# Getting the gap width from tunnelling momentum distributions

**Question:** I have model momentum distributions for electrons at the K valley of monolayer MoS2, before and after they tunnel through a vacuum gap. Samples A and B differ in gap width $d$ and electron temperature $T$, and I know neither. How do I extract $d$?

**Reply:** Use the slope in panel (b). Dividing "after" by "before" cancels the thermal distribution, so you don't need $T$ to find $d$.

The gap multiplies each momentum component by $e^{-2\kappa d}$, where $\kappa$ is the amplitude decay constant. A component with more in-plane momentum decays faster. Near K,

$$\frac{d\kappa}{dq_x}\approx\frac{K}{\kappa_K}=\frac{13.26}{16.99}=0.78,$$

where $K$ is the wave number at the valley centre and $\kappa_K$ the decay constant there. The logarithm of the ratio therefore has slope $-1.56\,d$. Scaling the curves to unit area only moves the lines up or down.

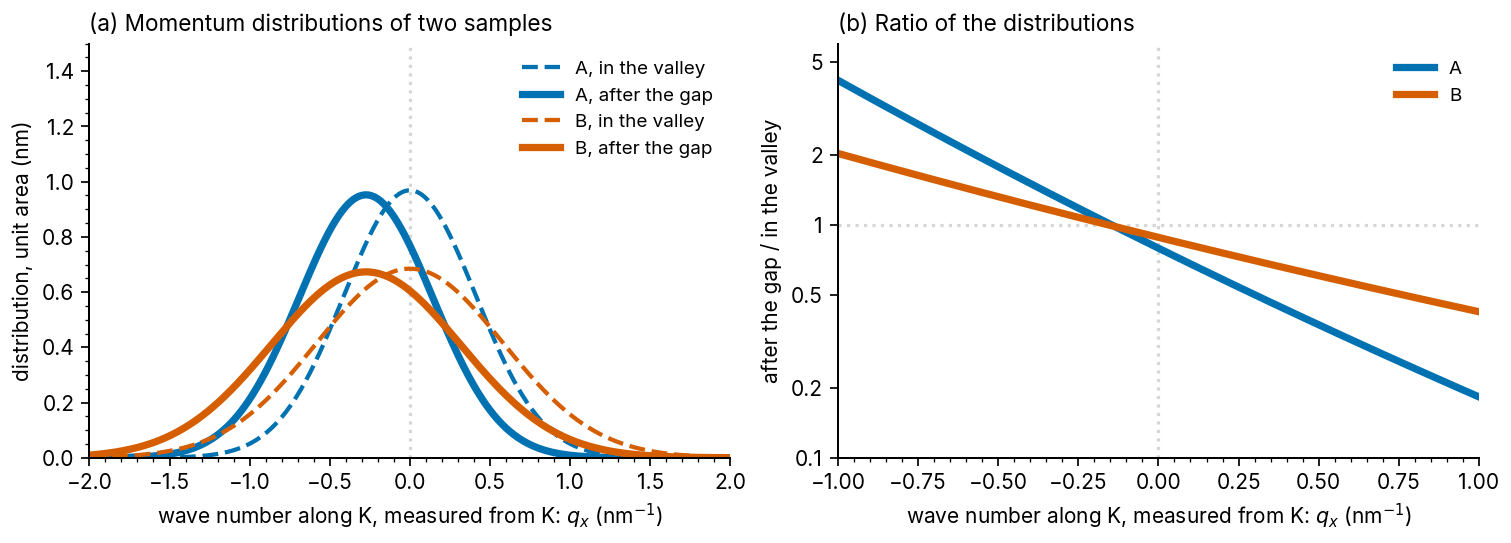

For A, read the blue line at the two edges of panel (b): about 4.2 on the left and 0.18 on the right, $2\ \mathrm{nm^{-1}}$ apart. Then

$$d_A\approx\frac{\ln(4.2/0.18)}{1.56\times2}\ \mathrm{nm}\approx1.0\ \mathrm{nm}.$$

Do the same with the orange line to get $d_B$.

Now for the temperatures. The dashed curves in panel (a) are Gaussians of unit area, so their height gives their width $\sigma$. For A the peak is at about 0.97 nm:

$$\sigma_A=\frac{1}{\sqrt{2\pi}\times0.97\ \mathrm{nm}}\approx0.41\ \mathrm{nm^{-1}}.$$

With the model's band mass $m^*=0.5\,m$ ($m$ is the free-electron mass), $k_BT=\hbar^2\sigma^2/m^*\approx0.026$ eV, or about 300 K.

You can get B's temperature without measuring its width. Compare the positions of the two solid peaks in panel (a). A Gaussian multiplied by an exponential keeps its width but moves its centre, here to

$$q_{\rm peak}\approx-1.56\,d\,\sigma^2\propto-d\,T.$$

The peak position thus fixes only the product $dT$. Put what you see there together with your $d_B$, and $T_B$ follows. As a check, the dashed peak heights should scale as $1/\sqrt T$.

For real data, this calibration needs a flat barrier, conserved in-plane momentum, electrons from the K valley only, and a collector that accepts all these momenta equally well. The inputs (band edge 4.3 eV below vacuum, lattice constant 0.316 nm) are rough values for MoS2. If defects feed in electrons with other in-plane momenta, the slope no longer gives $d$ this simply.